Threshold, bond density and exchange velocity from three crack velocities

Problem

I have a dense organosilicate glass film in nitrogen of fixed humidity at 298 K. Its crack runs at steady velocity v under an energy release rate G, the energy released per unit area of crack advance. The readings are made up for this exercise and rounded as data are:

G₁ = 1.52 J/m², v₁ = 1.01 nm/s
G₂ = 1.56 J/m², v₂ = 4.06 nm/s
G₃ = 1.60 J/m², v₃ = 11.3 nm/s

Each velocity has an independent relative standard error r = 2 %. All G share one unknown offset of standard error g = 0.01 J/m², independent of the velocity errors. I take T and the spacing of the G values as exact.

I want three parameters, the same for all readings: the equilibrium fracture energy W in this atmosphere, the number N of bonds per unit crack area, and v_a, the common forward and backward velocity at G = W.

Model

Breaking one bond yields the net work (G − W)/N. For a symmetric barrier, half of this lowers the forward barrier and half raises the backward one. With Boltzmann rates of equal, constant prefactor,

v = v_a exp(x) − v_a exp(−x) = 2 v_a sinh x,
x = (G − W)/b, b = 2NkT.

Inversion

The G values are equally spaced by D = G₂ − G₁, so x₁ = x₂ − h and x₃ = x₂ + h, with h = D/b. Adding and subtracting the outer velocities gives

v₃ + v₁ = 2 v₂ cosh h
v₃ − v₁ = 4 v_a cosh x₂ sinh h.

The first equation fixes h > 0. Dividing v₂ = 2 v_a sinh x₂ by the second fixes x₂:

h = arcosh[(v₁ + v₃)/(2v₂)] = 0.977
x₂ = artanh[2 v₂ sinh h/(v₃ − v₁)] = 1.47

Then b = D/h = 0.0410 J/m², and

N = D/(2kTh) = 4.98 × 10¹⁸ m⁻²
W = G₂ − b x₂ = 1.500 J/m²
v_a = v₂/(2 sinh x₂) = 0.99 nm/s.

The forward and backward velocities cross at G = W, where both equal v_a and the net velocity v passes through zero. All three are plotted against G at 298 K, with W, N and v_a fixed at the values just found. The net curve runs through all three readings, as it must when three parameters are found from three velocities.

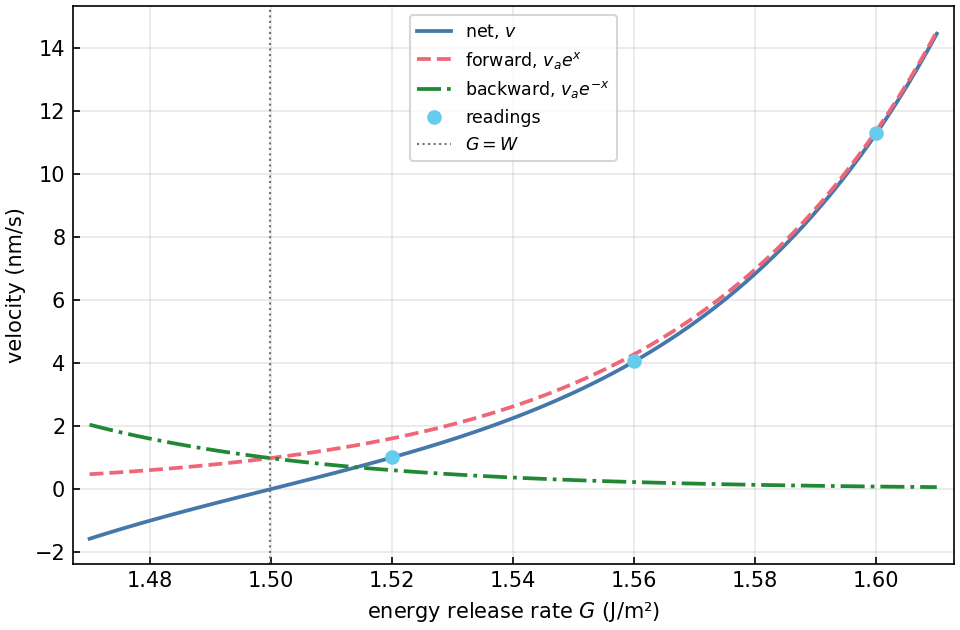

Errors

I write uᵢ = dvᵢ/vᵢ and differentiate ln v at fixed G and T, to first order:

uᵢ = dv_a/v_a − coth xᵢ (dW/b) − xᵢ coth xᵢ (dN/N), i = 1, 2, 3.

Solving these three linear equations gives each parameter error as a weighted sum of the uᵢ. The weights are:

Error | u₁ | u₂ | u₃
dv_a/v_a | −1.27 | 5.02 | −2.75
dW/b | −0.978 | 1.62 | −0.638
dN/N | −0.112 | 1.36 | −1.25

If all uᵢ equal u, the equations are solved by dv_a/v_a = u and dW = dN = 0. A common error in the velocity scale therefore passes into v_a alone.

For independent uᵢ, each standard error is r times the root of the summed squares of a row, with a further factor b for W. This gives 12 % for v_a, 3.7 % for N and 0.0016 J/m² for W.

The offset in G enters through G − W, so it shifts W by its own amount and leaves N and v_a unchanged. The two independent contributions to W add in quadrature.

Result, with one standard error

W = 1.500 ± 0.010 J/m²
N = 4.98 × 10¹⁸ m⁻² ± 3.7 %
v_a = 0.99 ± 0.12 nm/s